\section*{Appendix: Driving force at the tip of a straight blister, a wrong average and its repair}

\subsection*{Model}
A silicon nitride film is modelled as an isotropic von K\'arm\'an plate on a rigid substrate, with thickness $h$, modulus $E'=E/(1-\nu^2)$, bending stiffness $D=E'h^3/12$ and equibiaxial compressive stress $\sigma>0$. A blister advances along a weak carbon track of half-width $b$, whose edges clamp its sides. We seek $G_{\rm ss}$, the energy release rate averaged over the area swept by the curved front.

Far behind the front, a buckled section of half-width $s$ deforms in plane strain with deflection $w=(\delta/2)[1+\cos(\pi x/s)]$. Equilibrium, $Dw''''+h\sigma_c w''=0$, and compatibility, $(\sigma-\sigma_c)/E'=\int_{-s}^{s}w'^2\,dx/(4s)$, fix its membrane compression and amplitude:
\begin{equation}
\sigma_c(s)=\sigma\frac{b_0^2}{s^2},\qquad
b_0=\pi h\sqrt{\frac{E'}{12\sigma}},\qquad
\delta^2=\frac{4h^2}{3}\left(\frac{s^2}{b_0^2}-1\right).
\label{eq:buckle}
\end{equation}
We take $b>b_0$. With the edge moment $M=Dw''(s)$ and $G_0=h\sigma^2/(2E')$, the edge-crack formula gives the release rate at the sides,
\begin{equation}
G_s(s)=\frac{M^2}{2D}+\frac{h(\sigma-\sigma_c)^2}{2E'}
=G_0\left(1-\frac{b_0^2}{s^2}\right)\left(1+\frac{3b_0^2}{s^2}\right).
\label{eq:side}
\end{equation}

\subsection*{The wrong attempt}
Imagine the blister widened from nothing, and average Eq.~\eqref{eq:side} from a vanishing half-width $a$:
\begin{equation}
G_{\rm wrong}=\frac1b\int_a^b G_s\,ds
=G_0\left[\left(1-\frac{b_0^2}{b^2}\right)^2-\frac ab\left(\frac{b_0^2}{a^2}-1\right)^2\right].
\label{eq:wrong}
\end{equation}
To keep this finite, stop at $a=h$. Assume the model values $E=$ 250 GPa, $\nu=$ 0.25, $h=$ 100 nm, $\sigma=$ 1 GPa and $b=$ 3000 nm. Then $G_{\rm wrong}=$ -297.8 J/m$^2$, and the false conclusion is that the blister cannot advance, however weak the carbon.

\subsection*{The symptom}
The negative sign says that buckling raises the energy, although the strip is wider than its buckling threshold. Moreover, the answer depends on the arbitrary cutoff: halving $a$ multiplies it by 8.06, and as $a\to0$ it diverges as $-G_0b_0^4/(ba^3)$.

\subsection*{The faulty line}
Equation~\eqref{eq:wrong} applies Eq.~\eqref{eq:side} at $s<b_0$, where it is negative. There Eq.~\eqref{eq:buckle} gives $\delta^2<0$, so no buckle exists. The debonded film stays flat, keeps its stress and releases no energy: its release rate is zero.

\subsection*{The mended derivation}
A steady advance $d\ell$ translates the front unchanged. It replaces a length $d\ell$ of flat film by buckled film and debonds an area $2b\,d\ell$. Hence $G_{\rm ss}=U/(2b)$, where $U$ is the energy released per unit length. With $\sigma_c=\sigma_c(b)$ from here on, the membrane energy lost minus the bending energy gained is
\begin{equation}
U=\frac{bh}{E'}(\sigma^2-\sigma_c^2)-\frac D2\int_{-b}^{b}w''^2\,dx
=\frac{bh}{E'}\left[\sigma^2-\sigma_c^2-2\sigma_c(\sigma-\sigma_c)\right].
\end{equation}
The bracket equals $(\sigma-\sigma_c)^2$. Thus $U$ vanishes at $b=b_0$, and differentiation gives $dU/db=2G_s(b)$, so
\begin{equation}
G_{\rm ss}=\frac1b\int_{b_0}^{b}G_s\,ds
=\frac{h\sigma^2}{2E'}\left(1-\frac{\sigma_c}{\sigma}\right)^2.
\label{eq:right}
\end{equation}
The integral starts at onset, but the divisor is the full half-width $b$, because the front debonds the whole track.

\subsection*{Size of the error}
Subtracting Eq.~\eqref{eq:wrong} from Eq.~\eqref{eq:right} gives
\begin{equation}
G_{\rm ss}-G_{\rm wrong}=G_0\frac ab\left(\frac{b_0^2}{a^2}-1\right)^2.
\end{equation}
For the model strip, $b_0=$ 1481 nm, $\sigma_c/\sigma=$ 0.244 and $G_0=$ 0.188 J/m$^2$, so $G_{\rm ss}=$ 0.107 J/m$^2$. With $a=h$ the attempt falls short by 297.9 J/m$^2$, which is 2778 times the correct value. For an assumed, mode-independent toughness $\Gamma=$ 0.05 J/m$^2$ of the carbon layer, $G_{\rm ss}>\Gamma$: the model blister advances, whereas the attempt predicts arrest.

The half-width $b$ is varied in the figure, which compares $G_{\rm ss}$ with the side formula $G_s(b)$ at fixed $h=$ 100 nm, $\sigma=$ 1 GPa and the same elastic constants. Below $b_0$ the flat film releases nothing, whereas the side formula plunges to the negative values that spoil the wrong average. Above $b_0$, $G_{\rm ss}$ rises from zero towards $G_0$, stays below $G_s$ and exceeds $\Gamma$ for half-widths greater than 2130 nm.

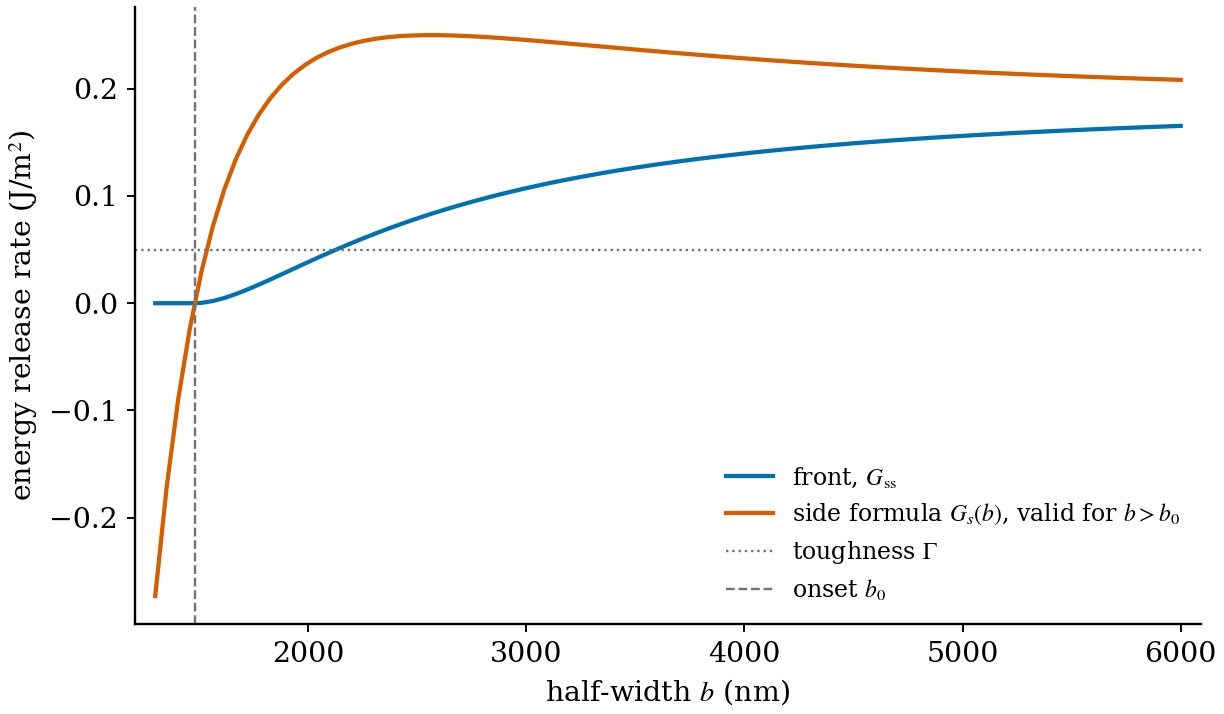

